## Appendix: Choosing wafers for CD-SEM by largest posterior variance

### Problem

A lot of $N=25$ wafers passes through a gate etch in the order $j=1,\dots,N$. The critical-dimension scanning electron microscope (CD-SEM) has time for $m=5$ of them, each measured once, and a virtual metrology model is to infer the rest. The latent output $f_j$ is the true mean gate width of wafer $j$, and $y_j$ is its reading. Take

$$f_j=\mu+g+\sum_{l=2}^{j}w_l,\qquad y_j=f_j+\varepsilon_j .$$

Here $\mu$ is a known target, $g$ is a lot offset, the $w_l$ are wafer-to-wafer steps of chamber drift, and $\varepsilon_j$ is the measurement error. The variables $g$, $w_l$ and $\varepsilon_j$ are mutually independent Gaussians of zero mean. Their standard deviations are assumed parameters of the model: $a=0.6$ nm for the offset, $b=0.2$ nm for each step, and $s=0.3$ nm for each measurement error. They stay fixed as readings arrive, and all numerical results belong to this model.

The *greedy rule* chooses, at each step, the unmeasured wafer whose $f_j$ has the largest variance given the readings taken so far. Ties may be broken in any way.

**(a)** Find the information $F(A)$ that the readings on a set $A$ of wafers carry about $f=(f_1,\dots,f_N)$. Show that it is monotone and submodular.

**(b)** Show that the greedy rule attains at least the fraction $1-1/e$ of $F^*$, the largest information of any $m$ wafers.

**(c)** Find the greedy plan and its information.

**(d)** Compare it with the evenly spaced plan $E=\{1,7,13,19,25\}$, and bound $F^*$ from both sides.

### Solution

Logarithms are natural, so information is in nats. Wafers $i$ and $j$ share the offset and $\min(i,j)-1$ drift steps. The vector $f$ is therefore Gaussian with the covariance kernel

$$K_{ij}=a^2+b^2\,[\min(i,j)-1],\tag{1}$$

where $a^2=0.360\ \mathrm{nm^2}$ and $b^2=0.0400\ \mathrm{nm^2}$. The noise variance is $s^2=0.0900\ \mathrm{nm^2}$. Write $K_A$ for the submatrix with rows and columns in $A$, $K_{iA}$ for row $i$ restricted to the columns in $A$, $K_{Ai}$ for its transpose, and $I$ for the identity matrix.

#### (a) Information and diminishing returns

A Gaussian vector with $n$ components and covariance $\Sigma$ has the differential entropy $H=\tfrac12\ln[(2\pi e)^n\det\Sigma]$. The readings $y_A$ have covariance $K_A+s^2I$, and their covariance given $f$ is $s^2I$. The mutual information is the difference of the two entropies, in which the unit of length cancels:

$$F(A)=H(y_A)-H(y_A\mid f)=\tfrac12\ln\det\!\left(I+\frac{K_A}{s^2}\right),\qquad F(\varnothing)=0.\tag{2}$$

By the conditioning formula for Gaussian vectors, the posterior covariance of $f$ given $y_A$ is

$$C^A_{ij}=K_{ij}-K_{iA}\,(K_A+s^2I)^{-1}K_{Aj}.\tag{3}$$

Denote the posterior variance by $v_A(j)=C^A_{jj}$. Equation (3) does not contain the values of the readings, so the whole plan can be fixed before the first measurement.

Adding a wafer $j\notin A$ borders the matrix $K_A+s^2I$ with one row and one column. The Schur complement of the old block is $s^2+v_A(j)$, so

$$\det(K_{A\cup\{j\}}+s^2I)=\det(K_A+s^2I)\,\bigl[s^2+v_A(j)\bigr].$$

Inserting this in (2) gives the gain from wafer $j$:

$$\Delta(j\mid A)\equiv F(A\cup\{j\})-F(A)=\tfrac12\ln\!\left(1+\frac{v_A(j)}{s^2}\right).\tag{4}$$

A variance is non-negative, so $\Delta\ge0$ and $F$ is **monotone**. The gain increases with $v_A(j)$, and $s$ is the same for all wafers. The wafer of largest posterior variance is thus also the wafer of largest gain.

Now condition on one further reading $y_k$, with $k\notin A$. Given $y_A$, it has variance $C^A_{kk}+s^2$ and covariance $C^A_{ik}$ with $f_i$, because its error is independent of $f$ and of the earlier readings. Hence

$$C^{A\cup\{k\}}_{ij}=C^A_{ij}-\frac{C^A_{ik}\,C^A_{kj}}{C^A_{kk}+s^2}.\tag{5}$$

For $i=j$ the subtracted term is a square divided by a positive number, so a further reading cannot raise a posterior variance. Adding wafers one at a time gives $v_B(j)\le v_A(j)$ whenever $A\subseteq B$. By (4),

$$\Delta(j\mid B)\le\Delta(j\mid A)\qquad\text{for }A\subseteq B,\ j\notin B,\tag{6}$$

which is the statement that $F$ is **submodular**.

#### (b) The greedy guarantee

Let $A_t$ be the greedy set after $t$ steps, with $A_0=\varnothing$. Put $F_t=F(A_t)$, and let $\delta_t=F_t-F_{t-1}$ be the gain at step $t$. For a best set $A^*$ of $m$ wafers and any $t=1,\dots,m$,

$$
\begin{aligned}
F^*&\le F(A^*\cup A_{t-1})\\
&\le F_{t-1}+\sum_{j\in A^*\setminus A_{t-1}}\Delta(j\mid A_{t-1})\\
&\le F_{t-1}+m\,\delta_t\equiv U_t .
\end{aligned}\tag{7}
$$

The first inequality is monotonicity. The second follows by adding the missing wafers of $A^*$ one at a time and bounding each gain with (6). The third holds because the sum has at most $m$ terms, none of which exceeds the greedy gain $\delta_t$.

By (7), $\delta_t\ge(F^*-F_{t-1})/m$. Each step thus closes at least the fraction $1/m$ of the remaining gap:

$$F^*-F_t\le\left(1-\frac1m\right)(F^*-F_{t-1}).$$

The initial gap is $F^*$. Applying the inequality $m$ times, and then using $1-x\le e^{-x}$ with $x=1/m$, gives

$$F_m\ge\left[1-\left(1-\frac1m\right)^{m}\right]F^*\ge\left(1-\frac1e\right)F^*.\tag{8}$$

The form (1) of the kernel was not used. The premises are a Gaussian $f$ with a fixed positive semidefinite covariance, independent Gaussian errors of a common variance $s^2>0$, and a budget that counts wafers. For $m=5$ the bracket in (8) equals 0.672, compared with $1-1/e=0.632$.

#### (c) The greedy plan

Let $j_t$ be the wafer chosen at step $t$, and let $v_t$ be its variance just before it is measured.

**Step 1.** The prior variance $K_{jj}$ grows with $j$, so the rule takes wafer 25. Then

$$v_1=a^2+(N-1)b^2=1.32\ \mathrm{nm^2},$$

$$\delta_1=\tfrac12\ln\!\left(1+\frac{1.32\ \mathrm{nm^2}}{0.0900\ \mathrm{nm^2}}\right)=1.376\ \text{nat}.$$

**Step 2.** Since $K_{jN}=K_{jj}$, equation (5) gives

$$v_{A_1}(j)=K_{jj}-\frac{K_{jj}^2}{v_1+s^2}.$$

This is a downward parabola in $K_{jj}$, and hence in $j$. Its vertex lies at $K_{jj}=(v_1+s^2)/2=0.705\ \mathrm{nm^2}$, which corresponds to $j=9.625$. The nearest wafer is number 10, with $v_2=0.352\ \mathrm{nm^2}$ and $\delta_2=0.796$ nat.

**Step 3.** A second use of (5) puts the largest variance at wafer 2. After step 1 this wafer had the variance $0.2865\ \mathrm{nm^2}$ and the covariance $0.1957\ \mathrm{nm^2}$ with wafer 10, so

$$v_3=0.2865\ \mathrm{nm^2}-\frac{(0.1957\ \mathrm{nm^2})^2}{0.4423\ \mathrm{nm^2}}=0.200\ \mathrm{nm^2}.$$

Its gain is $\delta_3=0.585$ nat. Measured first, the same wafer would have given the larger gain of 0.847 nat, in agreement with (6).

Steps 4 and 5 repeat the update (5) and the search along the diagonal. The table lists all five steps, together with the bounds $U_t$ from (7).

| Step $t$ | Wafer $j_t$ | $v_t$ (nm²) | $\delta_t$ (nat) | $F_t$ (nat) | $U_t$ (nat) |
|---|---|---|---|---|---|
| 1 | 25 | 1.32 | 1.376 | 1.376 | 6.879 |
| 2 | 10 | 0.352 | 0.796 | 2.172 | 5.356 |
| 3 | 2 | 0.200 | 0.585 | 2.757 | 5.096 |
| 4 | 18 | 0.191 | 0.569 | 3.325 | 5.600 |
| 5 | 6 | 0.117 | 0.416 | 3.741 | 5.404 |

The greedy plan measures **wafers 2, 6, 10, 18 and 25** and yields **$F_5=3.741$ nat**. Direct evaluation of (2) for this set gives a determinant of 1776, and half its logarithm is again 3.741 nat. The square root of the variance of $f_j$, averaged over the lot before the root is taken, falls from 0.917 nm without readings to 0.290 nm with these five.

The variance, which at first rises steadily through the lot, drops most around each measured wafer and is low everywhere after five readings. The curves show $v_{A_t}(j)$, drawn continuously in $j$, before any reading and after one, two and five greedy steps, for $a=0.6$ nm, $b=0.2$ nm and $s=0.3$ nm. The dots mark the first three choices, wafers 25, 10 and 2, which have the largest variance on the curves $t=0$, $1$ and $2$ respectively.

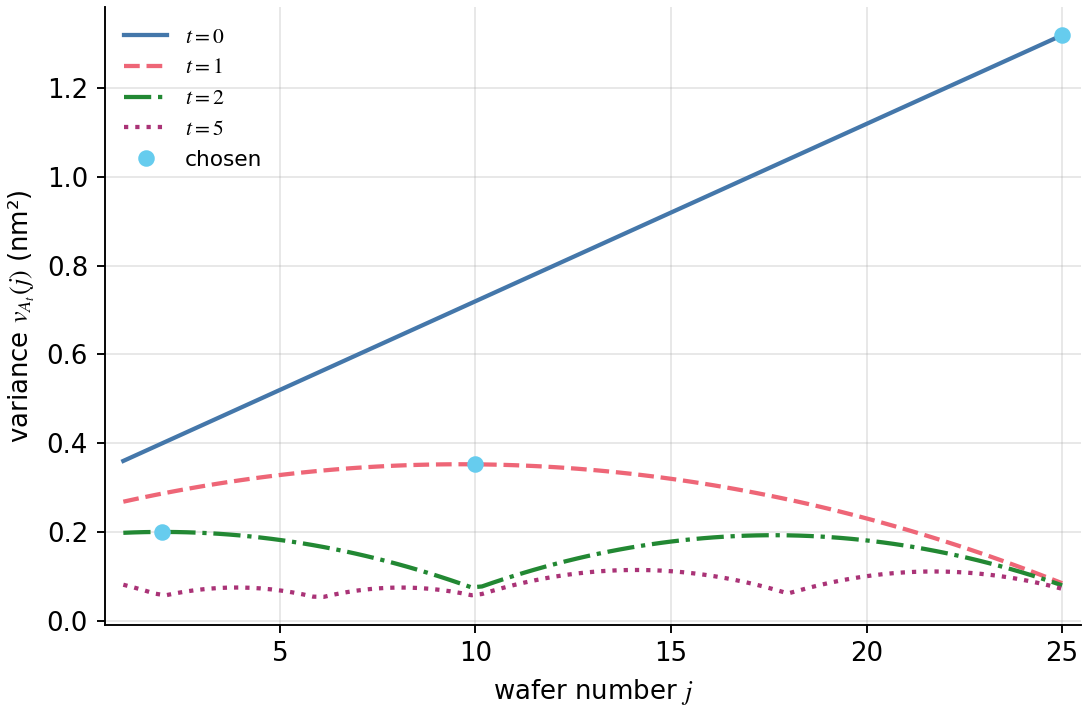

#### (d) Distance from the best plan

For the evenly spaced set, (1) and (2) give a determinant of 1957 and $F(E)=3.790$ nat. This exceeds $F_5$, so the greedy plan is not optimal in this model, and $F(E)$ is a lower bound on $F^*$.

From above, (8) gives $F^*\le 5.564$ nat. Each $U_t$ is also an upper bound, and the smallest of them, $U_3$, is tighter than the one from (8). Therefore

$$3.790\ \text{nat}\le F^*\le 5.096\ \text{nat}.$$

Dividing $F_5$ by these two limits shows that the greedy plan attains **between 73.4% and 98.7%** of the best five-wafer information. The lower figure exceeds both the 67.2% guaranteed for five wafers and the 63.2% guaranteed for any budget.